# Kinetic correlation energy from the adiabatic connection

**Student:** The exchange-correlation energy contains a kinetic part, yet the adiabatic connection writes it as an integral over Coulomb energies. How can a kinetic energy come out of an integrand that contains no kinetic operator?

**Lecturer:** It comes from the way the integrand changes with the coupling. First the premises. Take $N$ nonrelativistic electrons in Hartree atomic units, with

$$\hat T=-\tfrac12\sum_i\nabla_i^2,\qquad \hat V=\sum_{i<j}\frac1{|\mathbf r_i-\mathbf r_j|}.$$

Fix a density $n(\mathbf r)$ and, for each coupling strength $\lambda\ge0$, define

$$F_\lambda[n]=\min_{\Psi\to n}\langle\Psi|\hat T+\lambda\hat V|\Psi\rangle. \tag{1}$$

The search runs over normalised antisymmetric wavefunctions with density $n$. We make three assumptions:

1. A minimiser $\Psi_\lambda$ exists at each $\lambda$. Its expectation values are written $\langle\cdots\rangle_\lambda$.
2. $\Psi_0$ is the Kohn–Sham determinant, unique up to a phase.
3. $\langle\hat V\rangle_\lambda$ is continuous at $\lambda=0$ and continuously differentiable for $\lambda>0$.

With the Hartree energy $U=\tfrac12\iint n(\mathbf r)n(\mathbf r')/|\mathbf r-\mathbf r'|\,d^3r\,d^3r'$ and the noninteracting kinetic energy $T_s=F_0$, define

$$W_\lambda=\langle\hat V\rangle_\lambda-U,\qquad E_{xc}=F_1-T_s-U,\qquad T_c=\langle\hat T\rangle_1-T_s. \tag{2}$$

The exchange energy is $E_x=W_0$, and the correlation energy is $E_c=E_{xc}-E_x$.

## The coupling-constant integral

**Student:** Then there is little to derive. I substitute $F_1=\langle\hat T\rangle_1+W_1+U$ into the definition of $E_{xc}$ and get

$$T_c=E_{xc}-W_1. \tag{3}$$

But why should this have a definite sign? Correlation lowers the energy, so it might lower the kinetic energy too.

**Lecturer:** At fixed density it cannot. $\Psi_0$ minimises $\langle\hat T\rangle$ among wavefunctions with density $n$, and $\Psi_1$ is one of the competitors. Hence $T_c\ge0$.

To express $E_{xc}$ through $W_\lambda$, take two couplings $\mu>\lambda$ and use each minimiser as a trial function in the other's problem:

$$F_\mu\le F_\lambda+(\mu-\lambda)\langle\hat V\rangle_\lambda,\qquad F_\lambda\le F_\mu-(\mu-\lambda)\langle\hat V\rangle_\mu.$$

Together these give

$$\langle\hat V\rangle_\mu\le\frac{F_\mu-F_\lambda}{\mu-\lambda}\le\langle\hat V\rangle_\lambda. \tag{4}$$

The outer members show that $W_\lambda$ does not increase with $\lambda$. Letting $\mu\to\lambda$ and using continuity gives $dF_\lambda/d\lambda=W_\lambda+U$. Integrate from 0 to 1 and subtract $U$:

$$E_{xc}=\int_0^1W_\lambda\,d\lambda. \tag{5}$$

**Student:** You have lost a term. To hold the density fixed while the repulsion grows, the external potential $v_\lambda$ has to change. Where is its derivative?

**Lecturer:** Every trial function in (1) has the same density, so $\int v_\lambda n\,d^3r$ is the same for all of them and cannot affect the minimiser. If you include it in the energy, the Hellmann–Feynman theorem puts $\int n\,\partial_\lambda v_\lambda\,d^3r$ on the right-hand side. The derivative of the included term puts the same quantity on the left, and the two cancel.

Now integrate by parts, starting from a small $\delta>0$:

$$-\int_\delta^1\lambda\frac{dW_\lambda}{d\lambda}\,d\lambda=-W_1+\delta\,W_\delta+\int_\delta^1W_\lambda\,d\lambda.$$

Since $W_0$ is finite, $\delta\,W_\delta\to0$ as $\delta\to0$. With (3) and (5),

$$\boxed{T_c=E_{xc}-W_1=-\int_0^1\lambda\,\frac{dW_\lambda}{d\lambda}\,d\lambda\ \ge0.} \tag{6}$$

The sign now follows a second time, from $dW_\lambda/d\lambda\le0$. We did not need a finite slope at $\lambda=0$.

**Student:** I follow the algebra, but I don't see what the weight $\lambda$ means.

**Lecturer:** Differentiate $F_\lambda=\langle\hat T\rangle_\lambda+\lambda\langle\hat V\rangle_\lambda$ and compare with $dF_\lambda/d\lambda=\langle\hat V\rangle_\lambda$. What remains is

$$\frac{d\langle\hat T\rangle_\lambda}{d\lambda}=-\lambda\,\frac{dW_\lambda}{d\lambda}.$$

At coupling $\lambda$, each small decrease of $\langle\hat V\rangle$ is accompanied by $\lambda$ times that amount of extra kinetic energy. Equation (6) adds up these increments.

**Student:** And what does that tell someone who is constructing a functional?

**Lecturer:** It fixes how the two ends of the curve must be mixed. From (3), $W_1-W_0=E_c-T_c$. Provided $W_1\ne W_0$, write $E_{xc}=aW_0+(1-a)W_1$ and solve for the weight of exchange:

$$a=\frac{T_c}{W_0-W_1}=\frac{T_c}{T_c-E_c}. \tag{7}$$

Because $W_\lambda\le W_0$, equation (5) gives $E_c\le0$, so $0\le a\le1$. If in addition $W_\lambda$ is convex, it lies on or below its chord. Then $E_{xc}\le\tfrac12(W_0+W_1)$, which means $a\le\tfrac12$ and $T_c\le-E_c$.

## From coupling strength to density scaling

**Student:** Suppose I have a functional $E_c[n]$ at full coupling and no curve $W_\lambda$. Then (6) is useless to me.

**Lecturer:** The functional determines the curve. Define the correlation energy at coupling $\lambda$ by

$$E_c^\lambda=F_\lambda-T_s-\lambda(U+E_x)=\int_0^\lambda(W_\mu-W_0)\,d\mu. \tag{8}$$

Since $\langle\hat T\rangle_\lambda=F_\lambda-\lambda(W_\lambda+U)$, its kinetic part is

$$T_c^\lambda=\langle\hat T\rangle_\lambda-T_s=E_c^\lambda-\lambda(W_\lambda-W_0). \tag{9}$$

For $\gamma>0$, scale all coordinates:

$$\Psi^{(\gamma)}=\gamma^{3N/2}\,\Psi(\gamma\mathbf r_1,\dots,\gamma\mathbf r_N),\qquad n_\gamma(\mathbf r)=\gamma^3n(\gamma\mathbf r).$$

This preserves the norm and maps the wavefunctions with density $n$ one to one onto those with density $n_\gamma$. Changing the integration variables multiplies $\langle\hat T\rangle$ by $\gamma^2$ and $\langle\hat V\rangle$ by $\gamma$.

**Student:** Then $T_c$ scales as $\gamma^2$, the rest of $E_c$ scales as $\gamma$, and we are done.

**Lecturer:** That would require the scaled minimiser to remain the minimiser at the same coupling. But

$$\langle\Psi^{(\gamma)}|\hat T+\lambda\hat V|\Psi^{(\gamma)}\rangle=\gamma^2\langle\Psi|\hat T+(\lambda/\gamma)\hat V|\Psi\rangle.$$

Minimising both sides gives $F_\lambda[n_\gamma]=\gamma^2F_{\lambda/\gamma}[n]$. The minimiser for $n_\gamma$ at full coupling is therefore the scaled $\Psi_{1/\gamma}$: compressing the density weakens the effective coupling.

At $\lambda=0$ the coupling is unchanged, so $T_s[n_\gamma]=\gamma^2T_s[n]$. Likewise $E_x[n_\gamma]=\gamma E_x[n]$, because $U[n_\gamma]=\gamma U[n]$ by a change of variables. Inserting these in (8) and (9),

$$E_c[n_\gamma]=\gamma^2E_c^{1/\gamma}[n],\qquad T_c[n_\gamma]=\gamma^2T_c^{1/\gamma}[n]. \tag{10}$$

Differentiate the first relation, using $dE_c^\lambda/d\lambda=W_\lambda-W_0$ and $d(1/\gamma)/d\gamma=-1/\gamma^2$:

$$\frac{dE_c[n_\gamma]}{d\gamma}=2\gamma E_c^{1/\gamma}-(W_{1/\gamma}-W_0).$$

At $\gamma=1$ the right-hand side is $2E_c-(E_c-T_c)=E_c+T_c$. Hence

$$\boxed{T_c[n]=-E_c[n]+\left.\frac{dE_c[n_\gamma]}{d\gamma}\right|_{\gamma=1}.} \tag{11}$$

## The high-density limit

**Student:** I expected simply $T_c=-E_c$, as in a virial theorem.

**Lecturer:** By (11), that holds precisely when $E_c$ is stationary under scaling. It also emerges as a limit. Take a finite system and add the premise that the initial slope $W_0'$ is finite, so that $W_\lambda=W_0+W_0'\lambda+o(\lambda)$. Equations (8) and (9) become

$$E_c^\lambda=\tfrac12W_0'\lambda^2+o(\lambda^2),\qquad T_c^\lambda=-\tfrac12W_0'\lambda^2+o(\lambda^2).$$

With $\lambda=1/\gamma$, the factor $\gamma^2$ in (10) cancels $\lambda^2$, leaving

$$\lim_{\gamma\to\infty}T_c[n_\gamma]=-\lim_{\gamma\to\infty}E_c[n_\gamma]=-\tfrac12W_0'. \tag{12}$$

If $W_0'\ne0$, the weight (7) tends to $\tfrac12$.

## The uniform gas

**Student:** Jellium is infinite, and it has a positive background. Why should (11) apply?

**Lecturer:** Take a spin-unpolarised uniform gas, and scale its volume and background together with the electrons at fixed $N$. The background terms depend on the density and not otherwise on the wavefunction, so they leave the search (1) unchanged. We assume that the energies per electron have a thermodynamic limit that commutes with our derivatives and integrals. Write them as $\varepsilon_x$, $\varepsilon_c$, $t_s$, $t_c$ and $w_\lambda$.

Define $r_s$, in bohr, by $n=3/(4\pi r_s^3)$. Scaling sends $r_s$ to $r_s/\gamma$, and the derivative of $\varepsilon_c(r_s/\gamma)$ at $\gamma=1$ is $-r_s\varepsilon_c'(r_s)$. Equation (11) becomes

$$\boxed{t_c=-\varepsilon_c-r_s\frac{d\varepsilon_c}{dr_s}=-\frac{d(r_s\varepsilon_c)}{dr_s}.} \tag{13}$$

Setting $\gamma=1/\lambda$ in (10) gives the correlation energy per electron at coupling $\lambda$ as $\lambda^2\varepsilon_c(\lambda r_s)$. By (8), the whole curve is then

$$w_\lambda=\varepsilon_x+\frac{\partial}{\partial\lambda}\left[\lambda^2\varepsilon_c(\lambda r_s)\right]. \tag{14}$$

**Student:** So $t_c+\varepsilon_c$ vanishes at high density here too?

**Lecturer:** No. The Gell-Mann–Brueckner expansion for $r_s\to0$ reads

$$\varepsilon_c=c_0\ln r_s+\text{const}+o(1),\qquad c_0=\frac{1-\ln2}{\pi^2}.$$

A finite initial slope would give $\varepsilon_c$ a finite limit by the argument leading to (12), so the gas violates that premise. Taking the expansion to be differentiable term by term, (13) gives $t_c+\varepsilon_c\to-c_0$, or −0.846 eV. The ratio $t_c/(-\varepsilon_c)$ still tends to 1, because both quantities diverge logarithmically while their difference stays finite.

## Numerical illustration

**Lecturer:** Take three model simple metals: jellium with the assumed values $r_s$ = 2, 4 and 6. For the correlation energy assume the form

$$\varepsilon_c=-\frac{c_0}{2}\ln\left(1+\frac b{r_s}+\frac b{r_s^2}\right), \tag{15}$$

with an assumed parameter $b$ = 20. It reproduces the term $c_0\ln r_s$ as $r_s\to0$, and the numbers that follow belong to this model. Equation (13) gives

$$t_c=\frac{c_0}{2}\left[\ln\left(1+\frac b{r_s}+\frac b{r_s^2}\right)-\frac{b(r_s+2)}{r_s^2+br_s+b}\right]. \tag{16}$$

**Student:** You assumed that form without deriving it from a wavefunction. It could violate the monotonicity required by (4).

**Lecturer:** Then we check it. For $b>4$, as here, the numbers $s_\pm=\tfrac12\left(b\pm\sqrt{b^2-4b}\right)$ are real and positive. Their sum and product both equal $b$, so the argument of the logarithm factors as $(1+s_+/r_s)(1+s_-/r_s)$. Put $q_\pm=s_\pm/(\lambda r_s+s_\pm)$, which lies between 0 and 1 for $\lambda>0$. Differentiating (14) gives

$$\frac{dw_\lambda}{d\lambda}=c_0\sum_\pm\left[\ln(1-q_\pm)+q_\pm+\tfrac12q_\pm^2\right]. \tag{17}$$

Each bracket vanishes at $q=0$ and has derivative $-q^2/(1-q)<0$, so the slope is negative. As $\lambda$ grows, $q_\pm$ falls and the slope rises toward zero. The model curve is thus decreasing and convex, which implies $0<t_c\le-\varepsilon_c$.

The change in Coulomb energy per electron, $w_\lambda-w_0$, is plotted from (14) and (15) against $\lambda$ for the three densities, with $b$ = 20. For $r_s$ = 6, the horizontal lines mark the average of the curve, $\varepsilon_c$ = −0.671 eV, and its end point, $w_1-w_0$ = −0.958 eV. By (6), the gap between these lines is $t_c$ = 0.287 eV, which is also the area between that curve and the lower line.

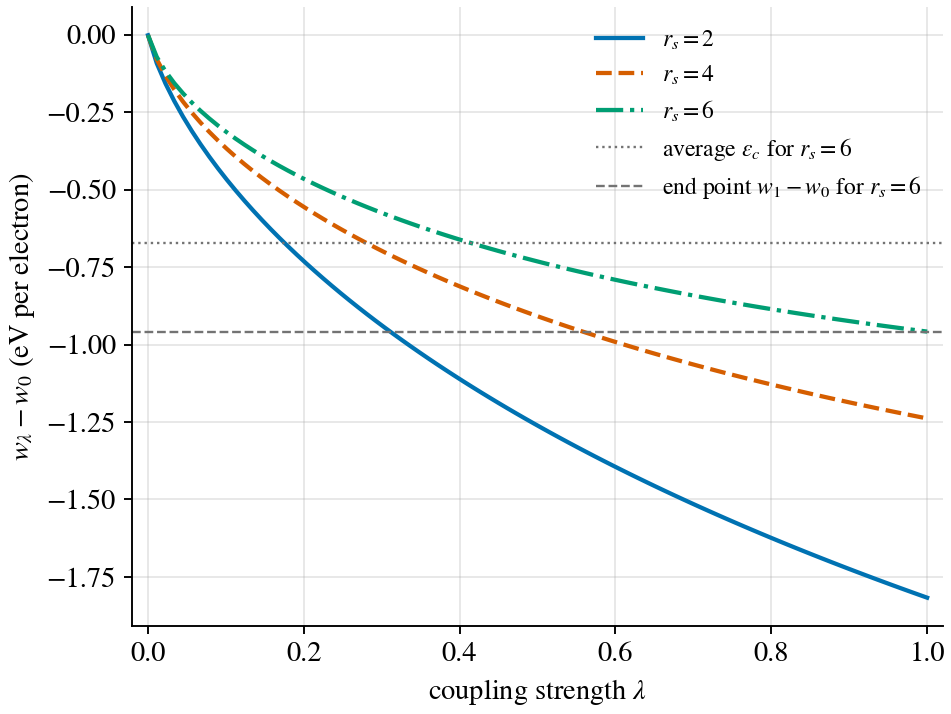

We can now obtain $t_c$ in two ways: from (16), and by numerical integration of (6) with the slope (17). For comparison, the filled Fermi sphere has $t_s=\tfrac3{10}k_F^2$, with $k_F=(9\pi/4)^{1/3}/r_s$. Energies in the table are in eV per electron.

| $r_s$ | $\varepsilon_c$ | $t_c$ from (16) | $t_c$ from (6) | $w_1-w_0$ | $t_c/t_s$ | $a$ |
|---|---|---|---|---|---|---|
| 2 | −1.17 | 0.644 | 0.644 | −1.82 | 0.0857 | 0.354 |
| 4 | −0.838 | 0.400 | 0.400 | −1.24 | 0.213 | 0.323 |
| 6 | −0.671 | 0.287 | 0.287 | −0.958 | 0.343 | 0.299 |

**Student:** The two routes agree. But $t_c$ falls as the gas is diluted, so can't I drop it for the most dilute of the three?

**Lecturer:** It falls more slowly than $t_s$: it grows from 8.57% to 34.3% of $t_s$ across the table. Dropping it means replacing the average (5) by its end point $w_1$. At $r_s$ = 6 you would then obtain a correlation energy of −0.958 eV per electron in place of −0.671 eV, too large in magnitude by 42.7%.